\section*{The adiabatic connection along the range parameter}

\textbf{Student.} The short-range Hartree--exchange--correlation functional is defined as a difference of two minima, and each of them contains a kinetic energy. How can it equal an integral over pair densities in which no kinetic operator appears?

\textbf{Lecturer.} We shall derive that integral and then locate the kinetic energy in it. Take $N\ge 2$ nonrelativistic electrons and Hartree atomic units, with lengths in bohr and energies in hartree. The kinetic operator is $\hat T=-\frac12\sum_i\nabla_i^2$. For a normalised antisymmetric wave function $\Psi$, the pair density and the density are
\begin{equation}
\begin{aligned}
n_2(\mathbf r_1,\mathbf r_2)&=N(N-1)\sum_{\text{spins}}\int|\Psi|^2\,d\mathbf r_3\cdots d\mathbf r_N ,\\
n(\mathbf r_1)&=\frac{1}{N-1}\int n_2(\mathbf r_1,\mathbf r_2)\,d\mathbf r_2 ,
\end{aligned}
\end{equation}
so that $n_2$ integrates to $N(N-1)$ and $n$ to $N$. Since $|\Psi|^2$ is symmetric under exchange, each of the $N(N-1)/2$ pairs contributes equally to a pair operator. For a function $w$ of the distance $r_{ij}=|\mathbf r_i-\mathbf r_j|$ this gives
\begin{equation}\label{eq:pair}
\Big\langle\Psi\Big|\sum_{i<j}w(r_{ij})\Big|\Psi\Big\rangle
=\frac12\iint n_2(\mathbf r_1,\mathbf r_2)\,w(r_{12})\,d\mathbf r_1\,d\mathbf r_2 .
\end{equation}
The long-range interaction with range parameter $\nu$, an inverse length, is
\begin{equation}\label{eq:w}
w_\nu(r)=\frac{\mathrm{erf}(\nu r)}{r}=\frac{2}{\sqrt\pi}\int_0^\nu e^{-s^2r^2}\,ds ,
\qquad \hat W_\nu=\sum_{i<j}w_\nu(r_{ij}).
\end{equation}
It vanishes at $\nu=0$ and becomes the Coulomb repulsion $1/r$ at $\nu=\infty$. The remainder is $w_\infty-w_\nu=\mathrm{erfc}(\nu r)/r$, with $\mathrm{erfc}=1-\mathrm{erf}$.

\textbf{Student.} What stays fixed while $\nu$ changes, the external potential or the density?

\textbf{Lecturer.} The density. Let $\mathcal M$ be the set of normalised antisymmetric wave functions that have finite kinetic energy and the given density $n$, and define
\begin{equation}\label{eq:F}
F_\nu[n]=\min_{\Psi\in\mathcal M}\langle\Psi|\hat T+\hat W_\nu|\Psi\rangle ,\qquad 0\le\nu\le\infty .
\end{equation}
We make two premises. First, $\mathcal M$ is not empty and $F_\infty[n]$ is finite. Second, the minimum is attained for each $\nu$. We write $\Psi_\nu$ for a minimiser and $n_2^\nu$ for its pair density. The complementary short-range functional at a chosen value $\mu$ of the range parameter is
\begin{equation}\label{eq:def}
\bar E_{\rm Hxc}^{{\rm sr},\mu}[n]=F_\infty[n]-F_\mu[n].
\end{equation}

\textbf{Student.} Why that difference? I would have taken the expectation value of the short-range repulsion.

\textbf{Lecturer.} The difference is what restores the ground-state energy. For an external potential $v$ that has a ground state, Levy's constrained search gives the energy $E_0$ as the minimum over densities of $F_\infty[n]+\int vn\,d\mathbf r$. Insert $F_\infty=F_\mu+\bar E_{\rm Hxc}^{{\rm sr},\mu}$. A search over densities, followed by a search over the wave functions with each density, is a search over wave functions, so
\begin{equation}
E_0=\min_\Psi\Big\{\langle\Psi|\hat T+\hat W_\mu|\Psi\rangle+\int v\,n_\Psi\,d\mathbf r+\bar E_{\rm Hxc}^{{\rm sr},\mu}[n_\Psi]\Big\},
\end{equation}
where $n_\Psi$ is the density of $\Psi$. Your expectation value will turn out to be a bound on the functional.

\subsection*{The derivative at fixed density}

\textbf{Student.} Then the plan is to write the difference \eqref{eq:def} as the integral of $dF_\nu/d\nu$. What is that derivative?

\textbf{Lecturer.} Begin with the interaction. By \eqref{eq:w} its derivative is a bounded Gaussian kernel,
\begin{equation}\label{eq:k}
k_\nu(r)=\frac{\partial w_\nu(r)}{\partial\nu}=\frac{2}{\sqrt\pi}\,e^{-\nu^2r^2},
\qquad 0<k_\nu(r)\le\frac{2}{\sqrt\pi}.
\end{equation}
By \eqref{eq:pair}, the expectation value of $\partial\hat W_\nu/\partial\nu$ in the minimiser is
\begin{equation}\label{eq:I}
I(\nu)=\frac12\iint n_2^\nu(\mathbf r_1,\mathbf r_2)\,k_\nu(r_{12})\,d\mathbf r_1\,d\mathbf r_2 .
\end{equation}
I claim that $dF_\nu/d\nu=I(\nu)$, which is the Hellmann--Feynman theorem at fixed density.

\textbf{Student.} I object. That theorem concerns an eigenstate of a Hamiltonian. To hold the density while the repulsion changes, the one-electron potential has to be adjusted, and you have dropped its derivative.

\textbf{Lecturer.} It cancels. Suppose, for this answer, that $\Psi_\nu$ is the nondegenerate ground state of $\hat T+\hat W_\nu+\sum_i v_\nu(\mathbf r_i)$, with $v_\nu$ and $\Psi_\nu$ differentiable in $\nu$. The eigenvalue is $E_\nu=F_\nu+\int v_\nu n\,d\mathbf r$. Differentiate it once by the Hellmann--Feynman theorem and once from this sum, in which $n$ does not depend on $\nu$:
\begin{equation}
\frac{dE_\nu}{d\nu}=I(\nu)+\int n\,\frac{\partial v_\nu}{\partial\nu}\,d\mathbf r
=\frac{dF_\nu}{d\nu}+\int n\,\frac{\partial v_\nu}{\partial\nu}\,d\mathbf r .
\end{equation}
The potential terms are equal, and the claim follows.

\textbf{Student.} But now you have assumed that such a potential exists, that the level is nondegenerate and that everything is smooth. None of that was among the two premises.

\textbf{Lecturer.} Then we do without it. The set $\mathcal M$ is the same for all $\nu$, so a minimiser at one value is an admissible trial function at any other. For $\nu<\nu'\le\infty$, use $\Psi_\nu$ as a trial function for $F_{\nu'}$ and $\Psi_{\nu'}$ as a trial function for $F_\nu$. The first choice gives the right-hand inequality and the second the left-hand one in
\begin{equation}\label{eq:sand}
\langle\Psi_{\nu'}|\hat W_{\nu'}-\hat W_\nu|\Psi_{\nu'}\rangle
\le F_{\nu'}-F_\nu\le
\langle\Psi_\nu|\hat W_{\nu'}-\hat W_\nu|\Psi_\nu\rangle .
\end{equation}
For finite $\nu'$, the bound in \eqref{eq:k} puts $w_{\nu'}-w_\nu$ between $0$ and $2(\nu'-\nu)/\sqrt\pi$. With $N(N-1)/2$ pairs,
\begin{equation}
0\le F_{\nu'}-F_\nu\le\frac{N(N-1)}{\sqrt\pi}\,(\nu'-\nu).
\end{equation}
Thus $F_\nu$ is nondecreasing and Lipschitz continuous in $\nu$. A Lipschitz function is absolutely continuous, so by Lebesgue's fundamental theorem of calculus it has a derivative almost everywhere and is the integral of that derivative over any finite interval.

Now pick a $\nu>0$ at which the derivative exists, freeze $\Psi_\nu$, and consider
\begin{equation}
\varphi(s)=\langle\Psi_\nu|\hat T+\hat W_s|\Psi_\nu\rangle-F_s .
\end{equation}
By \eqref{eq:F}, $\varphi(s)\ge0$ and $\varphi(\nu)=0$, so $\varphi$ has a minimum at $s=\nu$. Its first term may be differentiated under the integral sign by dominated convergence, because the kernel is bounded and $n_2^\nu$ is integrable. The condition $\varphi'(\nu)=0$ then reads $dF_\nu/d\nu=I(\nu)$. Integration up to a finite $\Lambda$ gives
\begin{equation}\label{eq:finite}
F_\Lambda-F_\mu=\int_\mu^\Lambda I(\nu)\,d\nu .
\end{equation}
We have used neither a potential nor a derivative of the wave function.

\textbf{Student.} What if two minimisers coexist at some $\nu$ and have different pair densities? Then $I(\nu)$ is ambiguous.

\textbf{Lecturer.} The argument with $\varphi$ applies to each of them. Wherever $F_\nu$ is differentiable, they all give the same $I(\nu)$, namely its derivative. The values of $\nu$ at which they disagree therefore lie in a set of measure zero, and the integral does not depend on which minimiser you choose.

\subsection*{The two ends of the path}

\textbf{Student.} I do not trust the limit $\Lambda\to\infty$. At contact $w_\Lambda(0)=2\Lambda/\sqrt\pi$ is finite, while the Coulomb repulsion diverges. Could the minimisers not crowd the electrons together within a distance $1/\Lambda$ and keep $F_\Lambda$ a finite amount below $F_\infty$?

\textbf{Lecturer.} The kinetic energy prevents it. For $x>0$, inserting the factor $t/x\ge1$ into the integral that defines $\mathrm{erfc}$ gives
\begin{equation}
\mathrm{erfc}(x)\le\frac{2}{\sqrt\pi}\int_x^\infty\frac tx\,e^{-t^2}\,dt
=\frac{e^{-x^2}}{\sqrt\pi\,x}\le\frac{1}{\sqrt\pi\,x},
\end{equation}
and hence $w_\infty-w_\Lambda\le1/(\sqrt\pi\,\Lambda r^2)$. Hardy's inequality in three dimensions states that $\int|f|^2r^{-2}\,d\mathbf r\le4\int|\nabla f|^2\,d\mathbf r$ for a square-integrable $f$ with square-integrable gradient. Apply it to the coordinate $\mathbf r_i$, with the origin at $\mathbf r_j$, and integrate over the other coordinates. Each electron carries the fraction $1/N$ of the kinetic energy, so $\langle r_{ij}^{-2}\rangle\le8\langle\hat T\rangle/N$, and the sum over pairs is at most $4(N-1)\langle\hat T\rangle$. In the state $\Psi_\Lambda$ we have $\langle\hat T\rangle\le F_\Lambda\le F_\infty$, because $0\le\hat W_\Lambda\le\hat W_\infty$. Inequality \eqref{eq:sand} with $\nu=\Lambda$ and $\nu'=\infty$ now yields
\begin{equation}
0\le F_\infty-F_\Lambda\le\frac{4(N-1)\,F_\infty}{\sqrt\pi\,\Lambda}.
\end{equation}
The right-hand side tends to zero. Letting $\Lambda\to\infty$ in \eqref{eq:finite} gives the result, valid under our two premises for any $\mu\ge0$:
\begin{equation}\label{eq:result}
\boxed{\;\bar E_{\rm Hxc}^{{\rm sr},\mu}[n]=\int_\mu^\infty d\nu\;\frac12\iint n_2^\nu(\mathbf r_1,\mathbf r_2)\,\frac{2}{\sqrt\pi}\,e^{-\nu^2r_{12}^2}\,d\mathbf r_1\,d\mathbf r_2\;}
\end{equation}
The integrand is positive, so the functional is positive, decreases with $\mu$ and tends to zero as $\mu\to\infty$.

\textbf{Student.} And why should $\mu=0$ give the Kohn--Sham functional?

\textbf{Lecturer.} Since $\hat W_0=0$, $F_0[n]$ is the least kinetic energy compatible with $n$. We adopt this minimum over all of $\mathcal M$ as the definition of $T_s[n]$; when a single determinant attains it, it is the kinetic energy of the Kohn--Sham determinant. With $E_{\rm Hxc}=F_\infty-T_s$,
\begin{equation}\label{eq:zero}
E_{\rm Hxc}[n]=\bar E_{\rm Hxc}^{{\rm sr},0}[n]=\int_0^\infty I(\nu)\,d\nu .
\end{equation}

\textbf{Student.} That brings back my first question. $E_{\rm Hxc}$ contains the kinetic correlation energy $T_c=\langle\Psi_\infty|\hat T|\Psi_\infty\rangle-T_s$. Where is it in the integral?

\textbf{Lecturer.} In the dependence of $n_2^\nu$ on $\nu$. If you freeze the pair density at that of one state, the $\nu$ integral acts on the kernel alone and gives $\int_\mu^\infty k_\nu(r)\,d\nu=\mathrm{erfc}(\mu r)/r$. You then obtain the expectation value of the short-range repulsion that you proposed. Freezing at either end of the path and using \eqref{eq:sand} gives two bounds,
\begin{equation}\label{eq:bounds}
\begin{aligned}
E_{\rm low}&\le\bar E_{\rm Hxc}^{{\rm sr},\mu}\le E_{\rm up},\\
E_{\rm low}&=\langle\Psi_\infty|\hat W_\infty-\hat W_\mu|\Psi_\infty\rangle ,\qquad
E_{\rm up}=\langle\Psi_\mu|\hat W_\infty-\hat W_\mu|\Psi_\mu\rangle .
\end{aligned}
\end{equation}
Subtracting $E_{\rm low}$ from \eqref{eq:def} and from \eqref{eq:result} shows what the change of the pair density contributes:
\begin{equation}\label{eq:Tc}
\langle\Psi_\infty|\hat T+\hat W_\mu|\Psi_\infty\rangle-F_\mu
=\int_\mu^\infty d\nu\,\frac12\iint\big(n_2^\nu-n_2^\infty\big)\,k_\nu(r_{12})\,d\mathbf r_1\,d\mathbf r_2 .
\end{equation}
At $\mu=0$ the left-hand side is $T_c$.

\subsection*{H$_2$ in a minimal basis}

\textbf{Student.} Show me a case in which both sides of \eqref{eq:result} can be computed separately.

\textbf{Lecturer.} Take a model of H$_2$ with protons at $\mathbf R_A$ and $\mathbf R_B$, a distance $R$ apart. Put on each the normalised Gaussian $\chi_X=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf R_X|^2}$, with an assumed exponent $a=0.4$ bohr$^{-2}$. The overlap is $S=e^{-aR^2/2}$, and the orthonormal orbitals that are even and odd under inversion are
\begin{equation}
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad u=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}} .
\end{equation}
We restrict the model to singlet states of even parity, which are spanned by the configurations $g^2$ and $u^2$. All matrix elements are real, so a minimiser can be taken with the spatial part
\begin{equation}
\psi_\theta(\mathbf r_1,\mathbf r_2)=\cos\theta\;g(\mathbf r_1)g(\mathbf r_2)-\sin\theta\;u(\mathbf r_1)u(\mathbf r_2),
\qquad n_2=2\psi_\theta^2 .
\end{equation}

\textbf{Student.} Then the density is $2\cos^2\theta\,g^2+2\sin^2\theta\,u^2$. At the bond midpoint $u$ vanishes and $g$ does not, so the density there fixes $\cos^2\theta$. If $\theta$ moves with $\nu$, you are not at fixed density.

\textbf{Lecturer.} Correct: in this basis the density in space freezes the weights of the two configurations. To obtain a path along which the state moves, we define the density of the model as the pair of occupations of the orthonormal site orbitals $(g\pm u)/\sqrt2$. Inversion exchanges these orbitals, so each occupation equals $1$ in every state of even parity. All $\psi_\theta$ then belong to $\mathcal M$, and the numbers below are those of this site-occupation model.

Let $\hat h$ be the kinetic energy plus nuclear attraction of one electron, and put $\Delta=h_{uu}-h_{gg}$. In the site orbitals $\hat h$ has the diagonal elements $(h_{gg}+h_{uu})/2$ and the off-diagonal element $-\Delta/2$. The diagonal part couples to the occupations, so it is the external potential of the model. The off-diagonal part takes the place of $\hat T$; for two electrons its value is $-\Delta$ in $g^2$ and $+\Delta$ in $u^2$. The proof of \eqref{eq:finite} carries over, because it needs an admissible set and an operator $\hat T$ that do not depend on $\nu$, together with the bounded kernel.

\textbf{Student.} You still need the integrals at every $\nu$.

\textbf{Lecturer.} The products $\chi_A^2$, $\chi_B^2$ and $\chi_A\chi_B/S$ are Gaussians of unit charge and exponent $2a$, centred on the two protons and on the midpoint. For two such charges with centres separated by a vector $\mathbf d$, convolution shows that $\mathbf r_1-\mathbf r_2$ has the distribution $(a/\pi)^{3/2}e^{-a|\mathbf r_1-\mathbf r_2-\mathbf d|^2}$. Completing the square gives the average of the kernel,
\begin{equation}\label{eq:G}
G_\nu(d)=\frac{2}{\sqrt\pi}\Big(\frac{a}{a+\nu^2}\Big)^{3/2}e^{-\lambda^2d^2},
\qquad \lambda=\nu\sqrt{\frac{a}{a+\nu^2}} .
\end{equation}
Because $d\lambda/d\nu=[a/(a+\nu^2)]^{3/2}$, integration from $\nu=0$ gives the average of $w_\nu$:
\begin{equation}
V_\nu(d)=\frac{\mathrm{erf}(\lambda d)}{d},\qquad V_\nu(0)=\frac{2\lambda}{\sqrt\pi}.
\end{equation}
Expand $g^2$, $u^2$ and $gu$ in the three charges. The diagonal elements $J_g$, $J_u$ of $\hat W_\nu$ in the two configurations and its off-diagonal element $K$ are then
\begin{equation}\label{eq:JK}
\begin{aligned}
J_{g,u}&=\frac{(1+2S^2)V_\nu(0)+V_\nu(R)\pm4S\,V_\nu(R/2)}{2(1\pm S)^2},\\
K&=\frac{V_\nu(0)-V_\nu(R)}{2(1-S^2)},
\end{aligned}
\end{equation}
with the upper sign for $g$. The elements $J_g'$, $J_u'$, $K'$ of the kernel $k_\nu$ follow from \eqref{eq:JK} on replacing $V_\nu$ by $G_\nu$.

For $\Delta$ we need the potential of one unit Gaussian charge at a distance $d$, which by Gauss's law is $U(d)=\mathrm{erf}(\sqrt{2a}\,d)/d$, with $U(0)=2\sqrt{2a/\pi}$. Adding the kinetic integrals $\frac12\int\nabla\chi_X\cdot\nabla\chi_Y\,d\mathbf r$ to the attraction of the two protons gives
\begin{equation}
\begin{aligned}
h_{AA}&=\tfrac32a-U(0)-U(R),\\
h_{AB}&=S\big[\tfrac12a(3-aR^2)-2U(R/2)\big],\\
\Delta&=\frac{h_{AA}-h_{AB}}{1-S}-\frac{h_{AA}+h_{AB}}{1+S}.
\end{aligned}
\end{equation}

\textbf{Student.} So the constrained search is a minimisation over one angle.

\textbf{Lecturer.} Yes. With $D=\Delta+(J_u-J_g)/2$, the expectation value to be minimised is $(J_g+J_u)/2-D\cos2\theta-K\sin2\theta$. Its minimum lies at
\begin{equation}\label{eq:Fmodel}
\begin{aligned}
\cos2\theta_\nu&=\frac{D}{\sqrt{D^2+K^2}},\qquad \sin2\theta_\nu=\frac{K}{\sqrt{D^2+K^2}},\\
F_\nu&=\frac{J_g+J_u}{2}-\sqrt{D^2+K^2}.
\end{aligned}
\end{equation}
At the bond lengths we shall use, $\Delta$ is positive, so $\theta_0=0$ and $F_0=-\Delta$: the path starts from the determinant $g^2$. At the other end $\lambda\to\sqrt a$, and $F_\nu\to F_\infty$ because $F_\nu$ is continuous in $\lambda$. Inserting $n_2^\nu=2\psi_{\theta_\nu}^2$ into \eqref{eq:I} gives the integrand
\begin{equation}\label{eq:Imodel}
I(\nu)=\cos^2\theta_\nu\,J_g'+\sin^2\theta_\nu\,J_u'-\sin2\theta_\nu\,K' .
\end{equation}
One side of \eqref{eq:result} is now a numerical quadrature of \eqref{eq:Imodel}, and the other is a difference of two values of \eqref{eq:Fmodel}. For the whole path, equation \eqref{eq:zero}, the values are as follows, with $R$ in bohr and energies in hartree.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ & $\Delta$ & $\sin^2\theta_\infty$ & $\int_0^\infty I\,d\nu$ & $F_\infty-F_0$\\
\hline
1.4 & 0.6740 & 0.0117 & 0.65080 & 0.65080\\
2 & 0.4556 & 0.0313 & 0.58959 & 0.58959\\
3 & 0.2154 & 0.1364 & 0.45391 & 0.45391\\
5 & 0.0214 & 0.4567 & 0.22046 & 0.22046\\
\hline
\end{tabular}
\end{center}

For the part of the path above $\mu=0.5$ bohr$^{-1}$ we add the bounds \eqref{eq:bounds}, in the same units.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ & $E_{\rm low}$ & $\int_\mu^\infty I\,d\nu$ & $F_\infty-F_\mu$ & $E_{\rm up}$\\
\hline
1.4 & 0.21345 & 0.22178 & 0.22178 & 0.22992\\
2 & 0.16361 & 0.17701 & 0.17701 & 0.19070\\
3 & 0.06788 & 0.08694 & 0.08694 & 0.11181\\
5 & 0.00154 & 0.00199 & 0.00199 & 0.00294\\
\hline
\end{tabular}
\end{center}

At each bond length the quadrature agrees with the difference of minima, and the short-range energy lies strictly between the two frozen-state values.

The integrand $I(\nu)$ of \eqref{eq:Imodel} is plotted against $\nu$ for the four bond lengths, with $a=0.4$ bohr$^{-2}$; the whole area under a curve, out to $\nu=\infty$, is $E_{\rm Hxc}$, and the part to the right of the line at $\mu=0.5$ bohr$^{-1}$ is $\bar E_{\rm Hxc}^{{\rm sr},\mu}$. All curves start from $2/\sqrt\pi$, because the kernel is constant at $\nu=0$. The longer the bond, the sooner the curve falls, and at $R=5$ bohr almost no area is left beyond $\mu$.

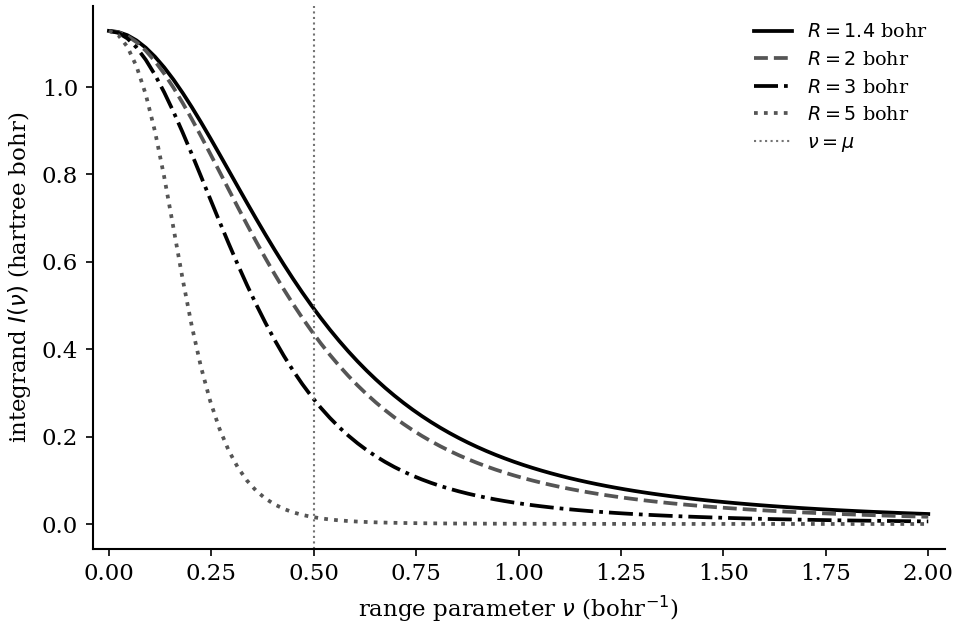

\textbf{Student.} The short-range part is 34.1 percent of $E_{\rm Hxc}$ at $R=1.4$ bohr and 0.9 percent at $R=5$ bohr. Why does it shrink, when the basis function on each atom keeps its size?

\textbf{Lecturer.} Put $S=0$ in \eqref{eq:Imodel}, which gives
\begin{equation}
I(\nu)=\tfrac12(1-\sin2\theta_\nu)\,G_\nu(0)+\tfrac12(1+\sin2\theta_\nu)\,G_\nu(R).
\end{equation}
The first term comes from two electrons on the same atom and vanishes at $\theta_\nu=\pi/4$. The second carries the factor $e^{-\lambda^2R^2}$ of \eqref{eq:G}. At $R=5$ bohr the overlap is $S=0.0067$, and at $\nu=\mu$ we already have $\sin2\theta_\mu=0.985$ and $e^{-\lambda^2R^2}=0.021$. The long-range interaction has suppressed the same-atom term before the integral begins, and the bond length suppresses the other.

\textbf{Student.} And the kinetic energy that I could not see in the integral?

\textbf{Lecturer.} In the model it is $T_c=-\Delta\cos2\theta_\infty+\Delta=2\Delta\sin^2\theta_\infty$, which is 0.05877 hartree at $R=3$ bohr. At that bond length the integral over the whole path is 0.45391 hartree, and the Coulomb repulsion in $\Psi_\infty$ is 0.39514 hartree. The integral exceeds the repulsion by 0.05877 hartree, which is $T_c$, as \eqref{eq:Tc} requires.